A long cylindrical plasma of radius 5 cm is switched off while its density is hollow: zero on the axis, highest in a ring around it. In this diffusion model, ions and electrons stay at 300 K and are lost only at the wall. The starting profile is a broad mode 1 minus a narrower, faster-decaying mode 2.

Follow one thin cylindrical layer that drifts with the mean radial velocity of the ions, so that no net flux crosses it.

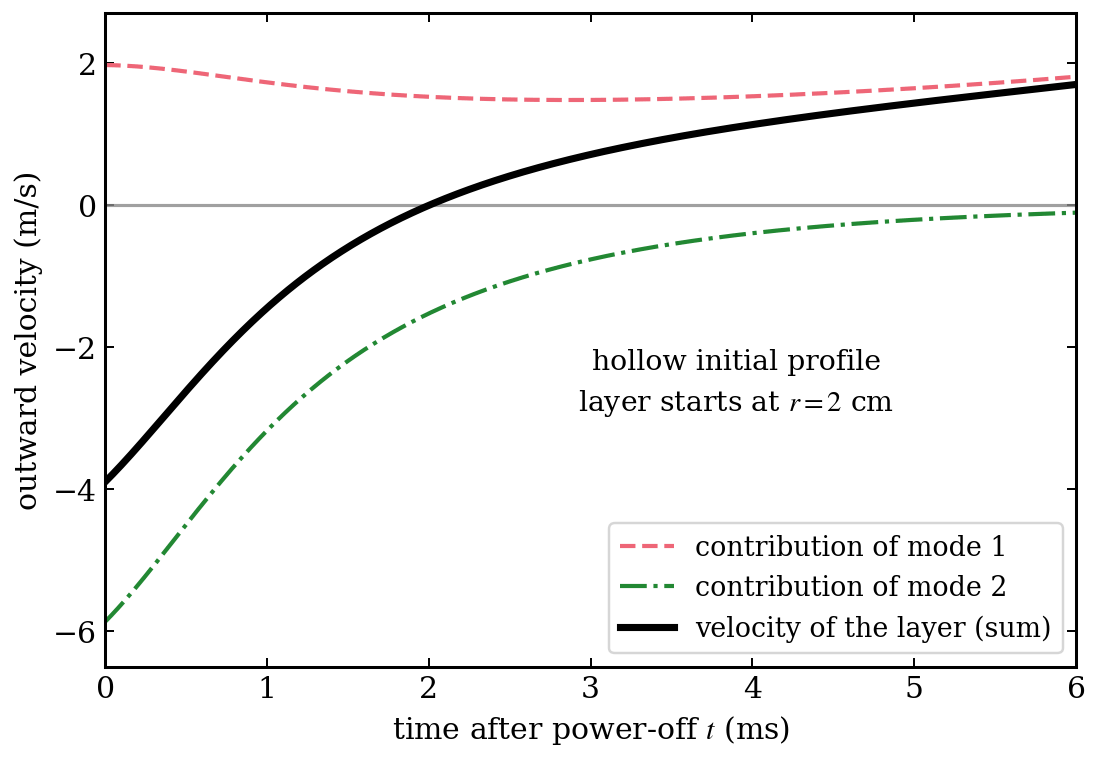

**Exercise**

1. How close to the axis does the layer come?
2. When is it back at $r=2$ cm?
3. At that moment, how does the number of ions inside $r=2$ cm compare with the number at power-off?

**Solution**

**1.** Displacement is the area between the black curve and the zero line, and 1 m/s × 1 ms = 1 mm. The layer is closest to the axis where the black curve crosses zero. Up to there, readings every 0.5 ms give inward speeds of about 3.9, 2.6, 1.5, 0.6 and 0 m/s. The trapezoidal rule yields

$$0.5\left(\tfrac{3.9}{2}+2.6+1.5+0.6\right)\approx 3.3\ \text{mm}.$$

The closest distance is therefore about 1.7 cm. At the turn, the dashed and dash-dotted curves lie equally far from zero. The density gradient at the layer vanishes, because the peak of the ring is passing through it.

**2.** The area above the zero line must also reach 3.3 mm. Trapezoids from the crossing to 5 ms give about 2.5 mm. The remaining 0.8 mm, at roughly 1.5 m/s, takes another 0.5 ms. The layer is back at about 5.5 ms.

**3.** The numbers are equal. No net flux crosses the layer and no ions are lost in the volume, so it always encloses the same number of ions. When it returns to 2 cm, that region holds exactly its original number.

Yet the plasma as a whole has been draining. Mode 1 decays at 0.150 per ms, so its amplitude is down to $e^{-0.150\times5.5}\approx0.44$ of its initial value. The core has kept its number because the ring first fed it from outside.